\section*{The isothermal source as the minimum of the mean resistance}

\subsection*{Statement}

A connected body $\Omega$ conducts heat in the steady state by Fourier's law. Its conductivity $k(\mathbf r)>0$ does not depend on temperature, and its volume holds no heat sources. Heat enters with flux density $q$ through a fixed part $A$ of the surface, the source, and leaves through a sink at fixed temperature, separated from $A$. The rest of the surface is adiabatic. With $\theta$ the rise above the sink temperature and $n$ the outward normal,
\begin{equation}
\nabla\cdot(k\nabla\theta)=0 \ \text{in } \Omega,\qquad
k\,\partial_n\theta=q \ \text{on } A,\qquad
\theta=0 \ \text{on the sink}.
\label{eq:problem}
\end{equation}
For a half-space the sink lies at infinity, where $\theta$ and $\nabla\theta$ fall at least as fast as $1/r$ and $1/r^2$. The admitted fluxes have the same total heat flow $Q=\int_A q\,dA>0$ and a finite $\int_\Omega k|\nabla\theta|^2dV$. The flux-weighted mean resistance is
\begin{equation}
R[q]=\frac{1}{Q^2}\int_A q\,\theta\,dA .
\label{eq:def}
\end{equation}
Suppose that an admitted flux $q_{\rm iso}$, with field $\theta_{\rm iso}$, holds the whole source at one rise $\Theta$, so that $R_{\rm iso}=R[q_{\rm iso}]=\Theta/Q$. Then every admitted flux obeys
\begin{equation}
R[q]=R_{\rm iso}+\frac{1}{Q^2}\int_\Omega k\,|\nabla(\theta-\theta_{\rm iso})|^2\,dV\;\ge\;R_{\rm iso},
\label{eq:theorem}
\end{equation}
with equality if and only if $q=q_{\rm iso}$. Any trial flux therefore gives an upper bound on the isothermal resistance.

\subsection*{Proof}

Let fluxes $q$ and $q'$ produce the fields $\theta$ and $\theta'$. Apply the divergence theorem to $\theta' k\nabla\theta$ and use \eqref{eq:problem}. The sink and the adiabatic surface contribute nothing, and the contribution of a distant hemisphere vanishes at least as fast as $1/r$. Hence
\begin{equation}
B(q,q')\equiv\int_A q\,\theta'\,dA=\int_\Omega k\,\nabla\theta\cdot\nabla\theta'\,dV ,
\label{eq:green}
\end{equation}
which is symmetric in the two fluxes. Write $q=q_{\rm iso}+\delta q$, where $\delta q$ carries no net heat. By linearity its field is $\delta\theta=\theta-\theta_{\rm iso}$, and
\begin{equation}
Q^2R[q]=B(q_{\rm iso},q_{\rm iso})+2B(\delta q,q_{\rm iso})+B(\delta q,\delta q).
\label{eq:expand}
\end{equation}
The first term is $Q\Theta$. The cross term vanishes because $B(\delta q,q_{\rm iso})=\Theta\int_A\delta q\,dA=0$. By \eqref{eq:green} the last term is the volume integral in \eqref{eq:theorem}. It is zero precisely when $\delta\theta$ is constant; that constant is zero at the sink, so $\delta q=0$. This proves the statement.

\subsection*{Three-cell model of an L-shaped block}

An L-shaped power block consists of three squares of side $a$. The arm cells 2 and 3 each share an edge with the corner cell 1 and touch one another at the re-entrant vertex. All the heat enters a spreader, modelled as a half-space of uniform $k$ whose surface is adiabatic outside the block. Cell $i$ injects the heat flow $f_iQ$ uniformly over its area, with
\begin{equation}
f_1=x,\qquad f_{2,3}=\frac{1-x}{2}\pm y .
\label{eq:shares}
\end{equation}
Three is the smallest number of equal squares that form an L, and a mirror-symmetric load, $y=0$, leaves the corner share $x$ as the single free parameter.

In the unit $R_{\rm u}=1/(2\pi ka)$ the mean resistance of the model is
\begin{equation}
\frac{R(x,y)}{R_{\rm u}}=\rho_*+D\,(x-x_*)^2+4m_1y^2 ,
\label{eq:model}
\end{equation}
where
\begin{equation}
D=m_1+2m_2,\qquad x_*=\frac{m_2}{D},\qquad \rho_*=m_1+m_2-\frac{m_2^2}{D},
\label{eq:optimum}
\end{equation}
and the three positive constants are
\begin{equation}
\begin{aligned}
m_0&=4\operatorname{arsinh}1-\tfrac43\bigl(\sqrt2-1\bigr)=2.9732,\\
m_1&=4\operatorname{arsinh}\tfrac12+2\operatorname{arsinh}2+\tfrac13\bigl(9-5\sqrt5\bigr)-m_0=1.1121,\\
m_2&=m_0-2m_1=0.74895.
\end{aligned}
\label{eq:constants}
\end{equation}
The minimum $R_*=\rho_*R_{\rm u}$ lies at $x=x_*$, $y=0$. This is the one load for which the three cells have equal mean temperatures.

\subsection*{Derivation of the model}

A point source of heat flow $Q$ on the half-space raises the temperature at distance $r$ by $Q/(2\pi kr)$. Superposition gives the mean rise of cell $i$ as $\bar\theta_i=QR_{\rm u}t_i$, with
\begin{equation}
\mathbf t=M\mathbf f,\qquad
M_{ij}=\int_i\!\int_j\frac{d^2s\,d^2s'}{|\mathbf s-\mathbf s'|},\qquad
M=\begin{pmatrix}m_0&m_1&m_1\\ m_1&m_0&m_2\\ m_1&m_2&m_0\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Here $\mathbf s$ is the position in units of $a$. The entries $m_0$, $m_1$ and $m_2$ couple a cell to itself, to an edge neighbour and to a diagonal neighbour. Since the flux is uniform in each cell, \eqref{eq:def} becomes $R=R_{\rm u}\,\mathbf f^{T}M\mathbf f$.

To find the entries, let both points range over one rectangle with sides $l$ and $w$ in units of $a$. In the coordinate differences $u$ and $v$ the integral is
\begin{equation}
J(l,w)=4\int_0^l\!\int_0^w\frac{(l-u)(w-v)}{\sqrt{u^2+v^2}}\,dv\,du .
\end{equation}
The integral of $(w-v)/\sqrt{u^2+v^2}$ over $v$ is $w\operatorname{arsinh}(w/u)-\sqrt{u^2+w^2}+u$. Integration over $u$ then gives
\begin{equation}
J(l,w)=2l^2w\operatorname{arsinh}\frac wl+2lw^2\operatorname{arsinh}\frac lw
+\frac23\Bigl[l^3+w^3-(l^2+w^2)^{3/2}\Bigr].
\end{equation}
Counting the ordered pairs of cells in rectangles of one, two and four cells yields
\begin{equation}
J(1,1)=m_0,\qquad J(2,1)=2m_0+2m_1,\qquad J(2,2)=4m_0+8m_1+4m_2 .
\end{equation}
Because $J$ is homogeneous of degree three, $J(2,2)=8m_0$. These relations give \eqref{eq:constants}.

Inserting \eqref{eq:shares} in \eqref{eq:matrix} and using $m_0=2m_1+m_2$ gives
\begin{equation}
t_1=m_0x+m_1(1-x),\qquad
t_{2,3}=m_1x+(m_1+m_2)(1-x)\pm2m_1y .
\label{eq:temps}
\end{equation}
The flux-weighted sum is
\begin{equation}
\sum_i f_it_i=Dx^2-2m_2x+m_1+m_2+4m_1y^2 ,
\end{equation}
and completing the square gives \eqref{eq:model} and \eqref{eq:optimum}. The temperature differences follow from \eqref{eq:temps}:
\begin{equation}
t_1-\tfrac12(t_2+t_3)=D\,(x-x_*),\qquad t_2-t_3=4m_1y .
\end{equation}
They are half the derivatives of $R/R_{\rm u}$ with respect to $x$ and $y$. The resistance is thus least precisely when the three cell means agree, and then $t_1=t_2=t_3=\rho_*$.

\subsection*{Numbers}

The optimal corner share is $x_*=0.2870$, each arm takes 0.3565, and $\rho_*=1.6462$. The corner takes less than a third because $m_2<m_1$: it has two edge neighbours, whereas an arm has one edge neighbour and one more weakly coupled diagonal neighbour. Uniform flux, $x=1/3$ and $y=0$, gives
\begin{equation}
R_{\rm unif}=\frac59\,m_0R_{\rm u}=R_*+\frac{(m_1-m_2)^2}{9D}\,R_{\rm u},
\end{equation}
which exceeds $R_*$ by 0.34\,\%.

Take $a=2$ mm, $Q=30$ W and a model metal spreader with an assumed conductivity $k=400$ W/(m K). Then $R_{\rm u}=0.1989$ K/W, and four symmetric loads give the following values for this model.

\begin{center}
\begin{tabular}{lccccc}
\hline
Load & $x$ & $\bar\theta_1$ (K) & $\bar\theta_2=\bar\theta_3$ (K) & Area mean (K) & $R$ (K/W)\\
\hline
Corner unheated & $0$ & 6.64 & 11.11 & 9.62 & 0.3703\\
Equal cell means & $x_*$ & 9.82 & 9.82 & 9.82 & 0.3275\\
Uniform flux & $1/3$ & 10.34 & 9.62 & 9.86 & 0.3286\\
Arms unheated & $1$ & 17.75 & 6.64 & 10.34 & 0.5915\\
\hline
\end{tabular}
\end{center}

\subsection*{Comparison with the general statement}

Let $\mathbf f_*$ be the optimal load and $\delta\mathbf f=\mathbf f-\mathbf f_*$. The components of $M\mathbf f_*$ are equal and those of $\delta\mathbf f$ sum to zero, so the cross term vanishes as in \eqref{eq:expand}:
\begin{equation}
R=R_*+R_{\rm u}\,\delta\mathbf f^{T}M\,\delta\mathbf f .
\end{equation}
By \eqref{eq:green} the last term is $Q^{-2}\int_\Omega k|\nabla\delta\theta|^2dV$, with $\delta\theta$ now the field of the load $\delta\mathbf f$. Equation \eqref{eq:model} is therefore \eqref{eq:theorem} with cell means in place of point temperatures.

The minimum depends on weighting by the flux. The plain area mean,
\begin{equation}
\tfrac13(t_1+t_2+t_3)=\rho_*+\tfrac13(m_1-m_2)(x-x_*),
\end{equation}
is linear in $x$ and falls below $\rho_*$ for $x<x_*$, as in the first row of the table.

The corner share $x$ runs from 0 to 1 in the figure, which shows the cell means, their area mean and the flux-weighted mean $QR$ for $y=0$, $a=2$ mm, $Q=30$ W and $k=400$ W/(m K). The corner warms and the arms cool as $x$ grows, and all four curves meet at $x_*=0.2870$, at a rise of 9.82 K. The parabola $QR$ has its minimum at this crossing, whereas the area mean rises steadily through it.

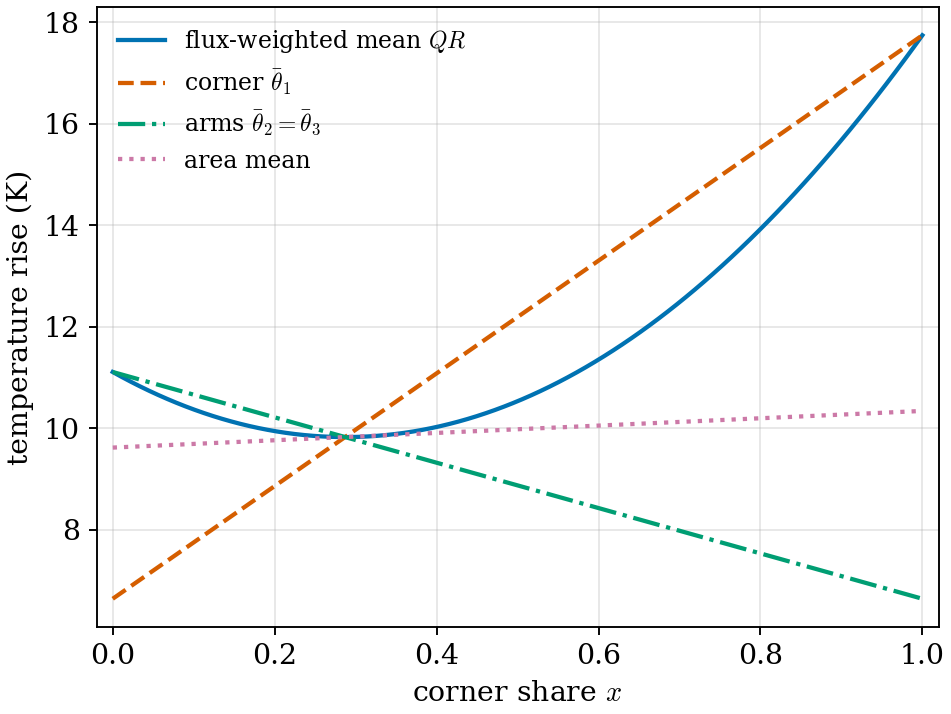

Each three-cell load is a trial flux in \eqref{eq:theorem}, so $R_{\rm iso}\le R_*$. The inequality is strict. The re-entrant vertex is a vertex of all three cells, so for any shares its rise is
\begin{equation}
\theta_{\rm v}=QR_{\rm u}\int_0^1\!\int_0^1\frac{du\,dv}{\sqrt{u^2+v^2}}=2QR_{\rm u}\operatorname{arsinh}1 .
\end{equation}
This is 10.52 K, above the common cell mean of 9.82 K. The field of a bounded flux is continuous, so the optimal three-cell source is not isothermal point by point.

The theorem also supplies a lower bound. The block lies within a disc of radius $b=\sqrt2\,a$ centred on the re-entrant vertex, and an isothermal disc on a half-space has the known resistance $1/(4kb)$. The isothermal flux of the L, extended by zero, is a trial flux for that disc. Hence
\begin{equation}
\frac{1}{4\sqrt2\,ka}\le R_{\rm iso}<R_*<R_{\rm unif},
\end{equation}
and the isothermal resistance of the block on the model spreader lies between 0.2210 K/W and 0.3275 K/W.